# Ionic surface screening as a chemical screening length

**Result.** A ferroelectric film on a metal electrode, with its open surface compensated by ions from a gas, behaves to first order in the displacement like a film between metals with screening length
$$\lambda_{\rm eff}=\lambda+\frac{\varepsilon_0 kT}{\sum_i z_i^2e^2\theta_i(1-\theta_i)/A_i},$$
plus a bias set by the gas pressure.

## 1. Premises and conventions

1. The film fills $0<z<d$, with polar axis along $z$ and laterally uniform fields. The metal electrode lies below; a gas lies above. The complete stack is neutral and the gas is field-free.
2. The order parameter is the displacement $D=\varepsilon_0E+P$ along $+z$. The film has free energy density
$$f(D)=\frac{T-T_0}{2\varepsilon_0C}D^2+\frac b4D^4,\qquad b>0,\qquad E=\frac{\partial f}{\partial D}.$$
For $T>T_0$ the relative permittivity at $D=0$ is therefore $C/(T-T_0)$, which fixes the convention for the Curie constant $C$.
3. The electrode has screening length $\lambda$, defined by its potential drop $\lambda D/\varepsilon_0$. Its energy per area is $\lambda D^2/2\varepsilon_0$. There is no fixed contact potential in the stack.
4. Ion species $i$ has charge $z_ie$, coverage $\theta_i$ and one site per area $A_i$. Sites are independent and mixing is ideal. Both signs of $z_i$ occur.
5. Forming one ion consumes $1/n_i$ molecules of an ideal gas at pressure $p$, measured in units of 1 bar; negative $n_i$ means release. Electrons are exchanged with the electrode. $\Delta G_i$ is the formation free energy at $p=1$ and zero surface potential, without the mixing entropy.
6. Positive ions have $n_i<0$ and negative ions have $n_i>0$.

Let $V$ be the surface potential relative to the electrode interior, and
$$\sigma=\sum_i\frac{z_ie\theta_i}{A_i}.$$

## 2. Electrostatics

Gauss's law at the top surface reads $0-D=\sigma$, so
$$D=-\sigma.$$
Integrating $-E$ from the electrode interior to the surface gives
$$V=-\left(Ed+\frac{\lambda D}{\varepsilon_0}\right).\tag{1}$$

## 3. Coverages from the total free energy

Per area,
$$G=d\,f(D)+\frac{\lambda D^2}{2\varepsilon_0}+\sum_i\frac1{A_i}\left\{\theta_i\left(\Delta G_i-\frac{kT}{n_i}\ln p\right)+kT\big[\theta_i\ln\theta_i+(1-\theta_i)\ln(1-\theta_i)\big]\right\},$$
with $D=-\sum_i z_ie\theta_i/A_i$. Since $\partial D/\partial\theta_i=-z_ie/A_i$, the first two terms contribute
$$-\frac{z_ie}{A_i}\left(Ed+\frac{\lambda D}{\varepsilon_0}\right)=\frac{z_ieV}{A_i}$$
to $\partial G/\partial\theta_i$, by (1). Setting the whole derivative to zero gives
$$\Delta G_i+z_ieV-\frac{kT}{n_i}\ln p+kT\ln\frac{\theta_i}{1-\theta_i}=0,$$
or
$$\frac{\theta_i}{1-\theta_i}=p^{1/n_i}\exp\left[-\frac{\Delta G_i+z_ieV}{kT}\right].\tag{2}$$
This is the Langmuir isotherm with an electrostatic term.

## 4. The surface as a nonlinear capacitor

Equation (2) has the form $\theta_i=1/(1+e^{w_i})$, with $\partial w_i/\partial V=z_ie/kT$. Hence
$$\frac{\partial\theta_i}{\partial V}=-\frac{z_ie}{kT}\theta_i(1-\theta_i),$$
and at fixed $p,T$
$$\frac{\partial\sigma}{\partial V}=-K,\qquad K=\frac1{kT}\sum_i\frac{z_i^2e^2\theta_i(1-\theta_i)}{A_i}>0.\tag{3}$$

**Bound.** Coverages lie between 0 and 1, so
$$-\sum_{z_i<0}\frac{|z_i|e}{A_i}<\sigma<\sum_{z_i>0}\frac{z_ie}{A_i}.$$
With one species of each sign, each limit is $|z|e/A$ of that species. Because $D=-\sigma$, the displacement is bounded too.

**Inversion.** By (3), $\sigma$ falls strictly with $V$. It runs from the upper bound at $V\to-\infty$ to the lower bound at $V\to+\infty$. Each allowed $\sigma=-D$ thus belongs to one potential $V_s(D)$. Let $V_0=V_s(0)$. From $d\sigma=-dD$ and (3), $dV_s/dD=1/K$, so
$$V_s(D)=V_0+\frac D{K_0}+O(D^2),\tag{4}$$
where $K_0$ is $K$ at $\sigma=0$.

## 5. The chemical screening length

Insert (4) into (1):
$$Ed=-V_0-\left(\frac\lambda{\varepsilon_0}+\frac1{K_0}\right)D+O(D^2)
=-V_0-\frac{\lambda_{\rm eff}D}{\varepsilon_0}+O(D^2),$$
$$\boxed{\lambda_{\rm eff}=\lambda+\frac{\varepsilon_0}{K_0}=\lambda+\frac{\varepsilon_0kT}{\sum_i z_i^2e^2\theta_i(1-\theta_i)/A_i}\bigg|_{\sigma=0}}\tag{5}$$

Compare a short-circuited film between two metals with total screening length $\Lambda$. Zero total voltage gives $Ed=-\Lambda D/\varepsilon_0$. The ionic surface therefore supplies the length $\lambda_{\rm ch}=\varepsilon_0/K_0$ and, in addition, the bias field $-V_0/d$.

## 6. The pressure of the nonpolar state

At $D=0$ the film field vanishes, hence $P=0$, and (1) requires $V=0$. The state $D=P=0$ is thus an equilibrium if and only if $V_0(p,T)=0$, that is, if $\sigma=0$ at $V=0$.

At $V=0$, equation (2) gives
$$\frac{\partial\sigma}{\partial\ln p}=\sum_i\frac{z_ie}{n_iA_i}\theta_i(1-\theta_i)<0,$$
since $z_i/n_i<0$ by premise 6. For $p\to0$ the positive ions fill their sites and the negative ions vanish, so $\sigma>0$. For $p\to\infty$ the roles are reversed and $\sigma<0$. At each $T$ there is one pressure $p_0(T)$ with $\sigma=0$ at $V=0$.

## 7. Stability and transition temperature

First minimise the ionic part of $G$ at fixed $D$, and call the minimum $g_s(D)$. The mixing term is strictly convex and the constraint $\sigma+D=0$ is linear, so the stationary point is the minimum. Adding $V(\sigma+D)$ with multiplier $V$ reproduces (2). The envelope theorem then gives $g_s'(D)=V_s(D)$, hence $g_s''(0)=1/K_0$.

The remaining function of $D$ is
$$G(D)=d\,f(D)+\frac{\lambda D^2}{2\varepsilon_0}+g_s(D).$$
At $p=p_0(T)$ its slope at $D=0$ is $V_0=0$. Its curvature there is
$$G''(0)=\frac d{\varepsilon_0C}\left[T-T_0+\frac{C\lambda_{\rm eff}(T)}d\right].\tag{6}$$
Positive curvature makes $D=0$ a local minimum; negative curvature makes it unstable. The limit of stability obeys
$$\boxed{T_c=T_0-\frac{C\,\lambda_{\rm eff}(T_c)}d}\tag{7}$$
whenever this equation has a positive root. It is implicit, since $\lambda_{\rm eff}$ contains $kT$ and the coverages. Here $T_c$ denotes the limit of local stability along $p=p_0(T)$; states with finite $D$ have not been compared in energy.

## 8. Illustration: hydroxyl-terminated z surface

Take a model ferroelectric memory film of the z-cut LiNbO$_3$ kind: polar axis normal to the surface, metal below, hydroxyl groups on top. All material parameters below are assumed, and the results belong to the model.

**Surface reactions.** Protons bind to surface oxygen, and hydroxide ions bind to surface cations:
$$\tfrac12{\rm H_2O}\to{\rm H^+_{ads}}+e^-+\tfrac14{\rm O_2},\qquad
\tfrac12{\rm H_2O}+\tfrac14{\rm O_2}+e^-\to{\rm OH^-_{ads}}.$$
The water pressure is fixed and its contribution is included in $\Delta G_\pm$. With $p$ the oxygen pressure, $z_\pm=\pm1$ and $n_\pm=\mp4$. Both species have the same site area $A$.

**Coverage.** At $\sigma=0$ the coverages are equal, $\theta_+=\theta_-=\theta$. Multiplying the two isotherms (2) cancels $p$ and $V$:
$$\frac\theta{1-\theta}=e^{-\bar G/kT},\qquad\bar G=\frac{\Delta G_++\Delta G_-}2.$$
Hence $1/[\theta(1-\theta)]=2+2\cosh(\bar G/kT)$, and
$$\lambda_{\rm ch}=\frac{\varepsilon_0AkT}{2e^2\theta(1-\theta)}=\frac{\varepsilon_0AkT}{e^2}\left[1+\cosh\frac{\bar G}{kT}\right].\tag{8}$$

**Pressure.** Equating the two isotherms at $\sigma=0$ gives
$$2eV_0=\Delta G_--\Delta G_+-\frac{kT}2\ln p.$$
Therefore
$$\ln p_0=\frac{2(\Delta G_--\Delta G_+)}{kT},\qquad V_0=\frac{kT}{4e}\ln\frac{p_0}p.$$

**Assumed parameters.**

| Quantity | Value |
|---|---|
| $T_0$ | 800 K |
| $C$ | 5 × 10⁴ K |
| $d$ | 10 nm |
| $\lambda$ | 0.02 nm |
| $A$ | 0.25 nm² |
| $\Delta G_+$, independent of $T$ | 0.25 eV |
| $\Delta G_-$, independent of $T$ | 0.15 eV |

**Transition.** Insert (8) into (7). The bracket in (6) is convex in $T$, because
$$\frac{d^2}{dT^2}\left[T\cosh\frac{\bar G}{kT}\right]=\frac{\bar G^2}{k^2T^3}\cosh\frac{\bar G}{kT}>0.$$
It therefore has at most two zeros. Numerical solution gives $T_c=$ 617 K as the upper zero and 439 K as the lower one. Along $p=p_0(T)$, the nonpolar state is unstable between them. It is locally stable again below the lower zero, where the ionic surface screens too weakly.

The falling curve of $\lambda_{\rm eff}(T)$ crosses the straight line $d(T_0-T)/C$ twice, at the two zeros of the bracket in (6). Both lengths are plotted against temperature along $p=p_0(T)$, for $d=$ 10 nm, $\lambda=$ 0.02 nm and the other assumed parameters of the table. Between the crossings $\lambda_{\rm eff}$ lies below the line and the nonpolar state is unstable; outside them it lies above the line and the state is locally stable.

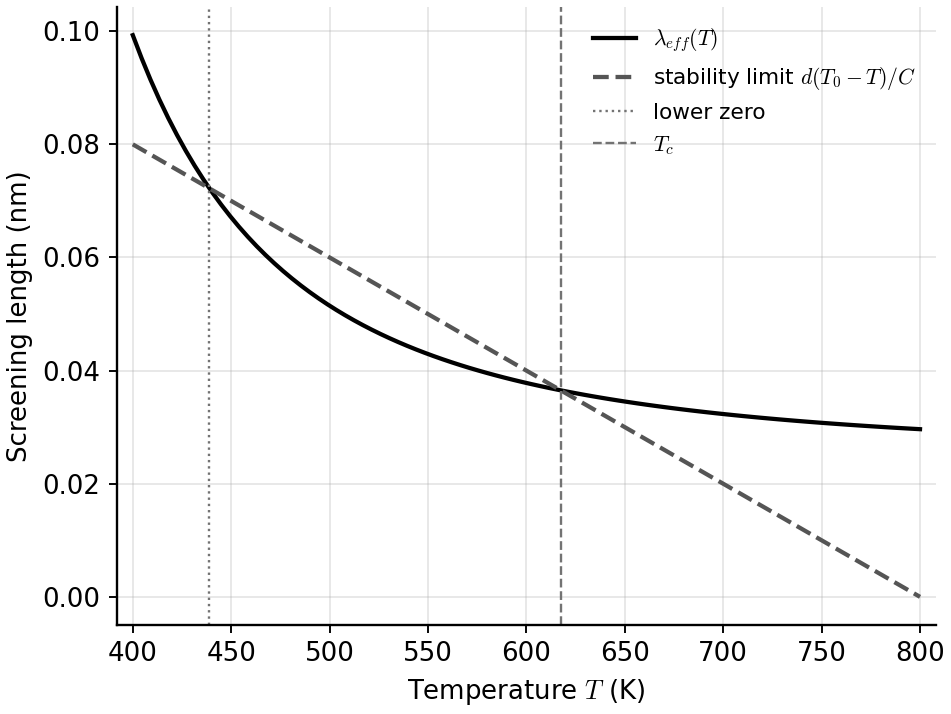

At $T_c$:

- The coverage of each species is $\theta=$ 0.0228.
- The chemical length is $\lambda_{\rm ch}=$ 0.0165 nm, so $\lambda_{\rm eff}=$ 0.0365 nm.
- The electrode lowers the stability limit by $C\lambda/d=$ 100 K and the ions lower it by a further 82.6 K.
- The nonpolar state requires an oxygen pressure of 0.0233 bar.
- A tenfold higher pressure gives $V_0<0$ and a bias field $-V_0/d=$ 3.06 MV/m along $+z$, which favours OH$^-$ at the surface.
- The surface charge obeys $|\sigma|<e/A=$ 0.641 C/m², and so does $|D|$.